A two-valley model of electron transfer, with constant valley mobilities and inputs close to those of GaAs, gives the dashed curve. Its valley separation is 0.31 eV, its central-valley mobility 8300 cm²/(V s) and its energy relaxation time $\tau_E$ 1.0 ps. Each coloured curve has one of these inputs raised; the variants are hypothetical, not named materials.

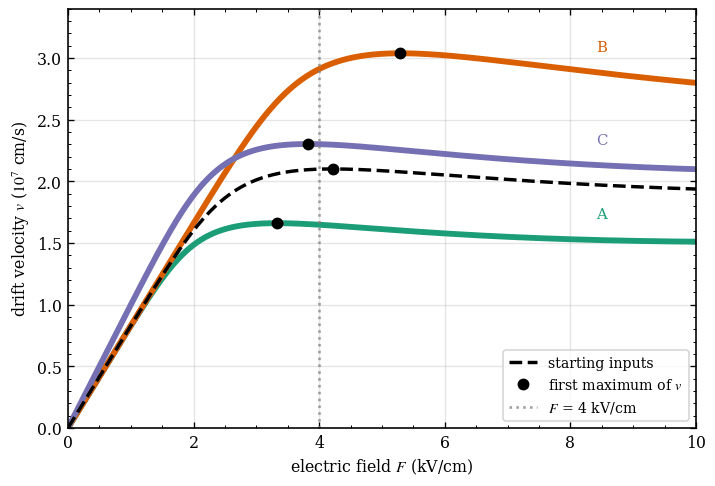

**Exercise.** A device is to be held at a uniform field of 4 kV/cm, where it needs negative differential mobility and, subject to that, the highest drift velocity.

1. Which input was raised in each of A, B and C?
2. Which variant do you choose?
3. Suppose $\tau_E$ could also be lengthened in B. What value would bring its threshold to 4 kV/cm, and would that change your choice?

**Solution.**

1. The slope at the origin is essentially the central-valley mobility. Only C leaves the dashed line there, so C has the higher mobility.

 For A and B, use the energy balance $e\mu F^2\tau_E=\tfrac32 k_B(T_e-T)$, with $\mu$ the mean mobility, $T_e$ the electron temperature and $T$ the lattice temperature. At fixed $T_e$, $\mu$ is fixed, so $F$ and $v=\mu F$ both scale as $\tau_E^{-1/2}$: a longer $\tau_E$ shrinks the whole curve towards the origin. From the dashed maximum to that of A, the field ratio is $3.3/4.2\approx0.79$ and the velocity ratio $1.66/2.10\approx0.79$. A therefore has the longer relaxation time, $1/0.79^2\approx1.6$ ps. B has the larger valley separation, which delays transfer to hotter electrons.

2. The maximum must lie left of the dotted line. Of the variants that pass, the upper one on that line is C. Its margin is narrow, about 0.2 kV/cm.

3. B's threshold must fall from 5.3 to 4.0 kV/cm, a factor of 1.325, so $\tau_E\approx1.325^2\approx1.8$ ps. Its peak velocity falls by the same factor, to $3.04/1.325\approx2.3$ in units of $10^7$ cm/s. Compare that with C on the dotted line: B has no visible advantage left, and it is only at zero slope. Lengthening $\tau_E$ further lowers its velocity. Keep C.

Run time: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
